**Magnetically induced substrate resistance of a loop**

A current loop above a conducting substrate drives eddy currents in it. The power they dissipate appears at the terminals of the loop as a series resistance. For n turns of radius a lying just above a thick substrate of conductivity σ and permittivity ε, in the limit of skin depth much greater than a at fixed ωε/σ, this resistance is

R = n²μ₀²ω²σa³/3.

The derivation solves the field problem of the half-space, takes the limit of large skin depth, and evaluates the one remaining integral in closed form.

**1. Premises and conventions**

Phasors vary as exp(iωt) and are peak amplitudes, so a current I in an impedance Z dissipates |I|² Re Z/2. Cylindrical coordinates (ρ, φ, z) are used, with z pointing down into the substrate.

(a) The coil consists of n coincident circular filaments of radius a at z = −h, each carrying the same current I. The limit h → 0 is taken at the end.

(b) The substrate fills z > 0. It is non-magnetic, with real conductivity σ > 0 and real permittivity ε.

(c) The air region z < 0 is magnetoquasistatic: its displacement current is omitted. The displacement current in the substrate is kept.

(d) The electric field of charges on the windings is excluded. The resistance sought is the magnetically induced part.

By symmetry the vector potential has the single component A(ρ,z) along φ. It is divergence-free, and E = −iωA is also azimuthal. This field is tangential to the surface of the substrate, so it induces no surface charge there and no scalar potential is needed.

**2. Field equations and their solution**

Write D = ∂²/∂ρ² + (1/ρ)∂/∂ρ − 1/ρ² + ∂²/∂z² for the azimuthal part of the vector Laplacian. Ampère's law gives

air: DA = −μ₀nI δ(ρ − a) δ(z + h),
substrate: DA = γ²A, with γ² = iωμ₀(σ + iωε).

The second line follows from the total current density (σ + iωε)E = −iω(σ + iωε)A.

The radial part of D acting on J₁(kρ) gives −k²J₁(kρ). Expand therefore

A(ρ,z) = ∫₀^∞ k J₁(kρ) Â(k,z) dk, Â(k,z) = ∫₀^∞ ρ J₁(kρ) A(ρ,z) dρ.

The transform of δ(ρ − a) is aJ₁(ka). In air, Â″ − k²Â = −μ₀nIa J₁(ka) δ(z + h), whose particular solution, decaying away from the coil, is

C(k) exp(−k|z + h|), C(k) = μ₀nIa J₁(ka)/(2k).

The substrate adds a reflected part in air and a transmitted part below the surface:

−h < z < 0: Â = C e^(−kh) [e^(−kz) + r e^(kz)],
z > 0: Â = C e^(−kh) t e^(−uz), u = √(k² + γ²), Re u > 0.

Continuity of the tangential electric field makes Â continuous at z = 0. Both media have permeability μ₀, so continuity of the tangential magnetic field makes ∂Â/∂z continuous:

1 + r = t, k(1 − r) = ut.

Hence

r = (k − u)/(k + u), t = 2k/(k + u).

**3. Impedance added by the substrate**

The reflected potential at the coil is

A_r(a,−h) = (μ₀nIa/2) ∫₀^∞ J₁²(ka) r e^(−2kh) dk.

It links n turns of circumference 2πa and produces the voltage drop iω · n · 2πa · A_r. Division by I gives the added impedance

ΔZ = iωπμ₀n²a² ∫₀^∞ J₁²(ka) r e^(−2kh) dk.

One factor n comes from the ampere-turns of the source, the other from the flux linkage.

**4. Energy balance**

The real part of ΔZ must account for the Joule loss in the substrate. Since u² = k² + γ², the imaginary part of u² gives 2 Re u Im u = ωμ₀σ. Therefore

Re(ir) = −Im r = 2k Im u/|k + u|² = ωμ₀σk/(Re u |k + u|²),

and

Re ΔZ = πn²μ₀²ω²σa² ∫₀^∞ J₁²(ka) k e^(−2kh)/(Re u |k + u|²) dk.

The Joule power is P = (σω²/2)∫|A|² dV. Parseval's relation for the Hankel transform, ∫|A|²ρ dρ = ∫|Â|²k dk, turns this into

P = πσω² ∫₀^∞ k |C|² e^(−2kh) |t|²/(2 Re u) dk.

Inserting C and |t|² = 4k²/|k + u|² gives P = |I|² Re ΔZ/2. The resistance seen at the coil thus equals the dissipation for each k separately.

**5. Limit of large skin depth**

Define the skin depth by δ = √(2/(ωμ₀σ)) and the ratio of displacement to conduction current by q = ωε/σ. Then

|γ|²a² = 2(a/δ)² √(1 + q²).

At fixed q, the condition a/δ → 0 is the condition |γ|a → 0. Multiplying the numerator and denominator of r by k + u gives

r = −γ²/(k + u)².

Because Re u > 0, |k + u| ≥ k, and so |r/γ²| ≤ 1/k². The function J₁²(ka)/k² is integrable from 0 to ∞: it tends to a²/4 at small k and falls as 1/k³, apart from an oscillating factor, at large k. Dominated convergence allows the limit u → k under the integral, where r/γ² → −1/(4k²). It also allows h → 0. With x = ka,

ΔZ → −iωπμ₀n²a³ (γ²/4) S, S = ∫₀^∞ J₁²(x)/x² dx.

The real part of −iγ² is ωμ₀σ; the permittivity contributes an imaginary term. Hence

R = (π/4) n²μ₀²ω²σa³ S.

**6. The integral S**

Neumann's formula for the square of a Bessel function is

J₁²(x) = (2/π) ∫₀^(π/2) J₂(2x cos θ) dθ.

With b = 2 cos θ and y = bx, ∫₀^∞ J₂(bx)/x² dx = b ∫₀^∞ J₂(y)/y² dy. The integral of the absolute value is likewise proportional to b and finite, so the order of the x and θ integrations may be exchanged.

Poisson's integral for J₂ reads

J₂(y)/y² = (1/(3π)) ∫₋₁¹ (1 − v²)^(3/2) cos(yv) dv.

Integrating over y from 0 to ∞ and using Fourier inversion at v = 0 gives

∫₀^∞ J₂(y)/y² dy = (1/(3π)) · π = 1/3.

Therefore

S = (2/π) ∫₀^(π/2) (2 cos θ)/3 dθ = 4/(3π).

Substitution into the expression for R yields

**R = n²μ₀²ω²σa³/3.**

The units confirm the form: μ₀ω has the unit Ω/m, so μ₀²ω²σa³ has the unit (Ω²/m²) · (1/(Ω m)) · m³ = Ω.

**7. Corrections from height and skin depth**

*Finite height.* In the limit of large skin depth, a coil at height h has the resistance

R(h) = R · (3π/4) ∫₀^∞ J₁²(x) e^(−2xh/a)/x² dx.

The inequality 1 − e^(−y) ≤ y for y ≥ 0 bounds the reduction:

0 ≤ 1 − R(h)/R ≤ (3π/4)(2h/a) ∫₀^∞ J₁²(x)/x dx.

The derivative of J₀² + J₁² is −2J₁²/x. This sum falls from 1 at x = 0 to 0 at infinity, so the last integral is 1/2. Consequently

0 ≤ 1 − R(h)/R ≤ (3π/4)(h/a).

"Just above" therefore means h ≪ a.

The full integral for R(h)/R is compared with its lower bound 1 − (3π/4)(h/a), both in the limit of large skin depth. The two meet at h = 0 and separate as the coil is raised, because the resistance falls more slowly than the bound. At h/a = 0.1 the full ratio is 0.81, and the bound is 0.76.

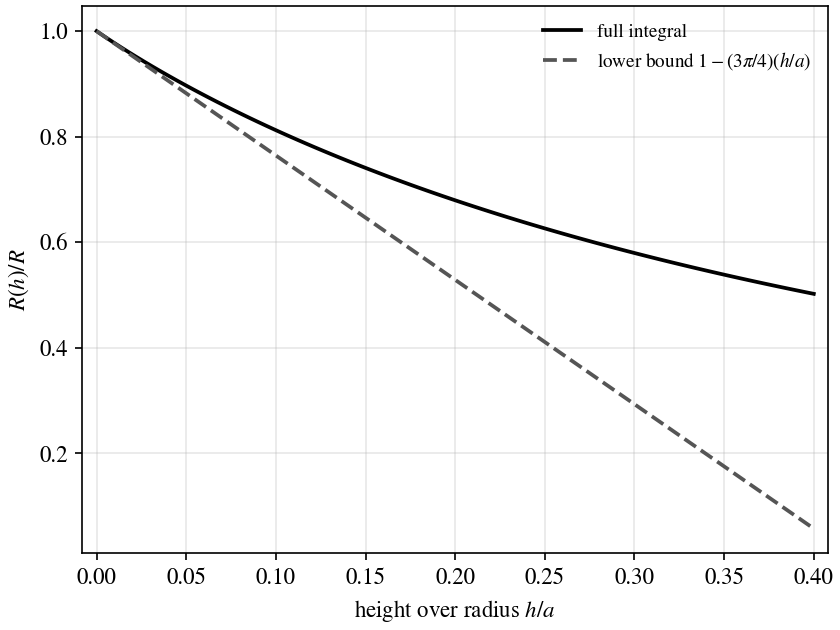

*Finite skin depth.* Set h = 0, g = γa and w = √(x² + g²). Separating the leading term of r gives

∫₀^∞ J₁² r dx = −g²/(3π) + g² ∫₀^∞ (J₁²/x²) [1/4 − x²/(x + w)²] dx.

In the second integral put x = |g|y. The bracket is then a bounded function of y that falls as 1/y², while J₁²/x² is bounded by 1/4 and tends to 1/4 as |g| → 0. To leading order J₁²/x² may be replaced by 1/4.

For the remaining integral let p = x + w, so that x = (p − g²/p)/2 and dx = (1 + g²/p²) dp/2. The path runs from p = g to infinity in the half-plane Re p > 0, where the integrand is analytic:

∫₀^∞ [1/4 − x²/(x + w)²] dx
= (1/8) ∫_g^∞ (2g²/p² + g⁴/p⁴ − g⁶/p⁶) dp
= (1/8)(2 + 1/3 − 1/5) g = 4g/15.

The second term is thus g³/15 to leading order. Taking the real part of ΔZ = iωπμ₀n²a ∫J₁² r dx gives

Re ΔZ = R [1 − (π/5) Im g³/Im g² + …].

When conduction alone is retained in the substrate, g = (1 + i)a/δ, and this becomes

Re ΔZ = R [1 − (π/5)(a/δ) + …].

The relative correction is then of first order in a/δ.

**8. Numerical illustration: a coil on silicon at 10 GHz**

Take a silicon substrate of resistivity 10 Ω cm, so that σ = 10 S/m. The coil is a model with an assumed radius a = 100 μm and an assumed number of turns n = 3, in the limit h → 0. For the permittivity, the model uses the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute, 300 K).

The skin depth is δ = 1.59 mm, which gives a/δ = 0.0628. The current ratio is q = 0.651, and |γ|a = 0.0971. The small parameter includes the displacement current in the silicon.

The magnetically induced series resistance is

R = n²μ₀²ω²σa³/3 = 0.187 Ω.

Evaluating the integral of Section 4 numerically at this finite value of γ, with h = 0, gives Re ΔZ/R = 1.003. The corresponding resistance of the model coil is 0.188 Ω.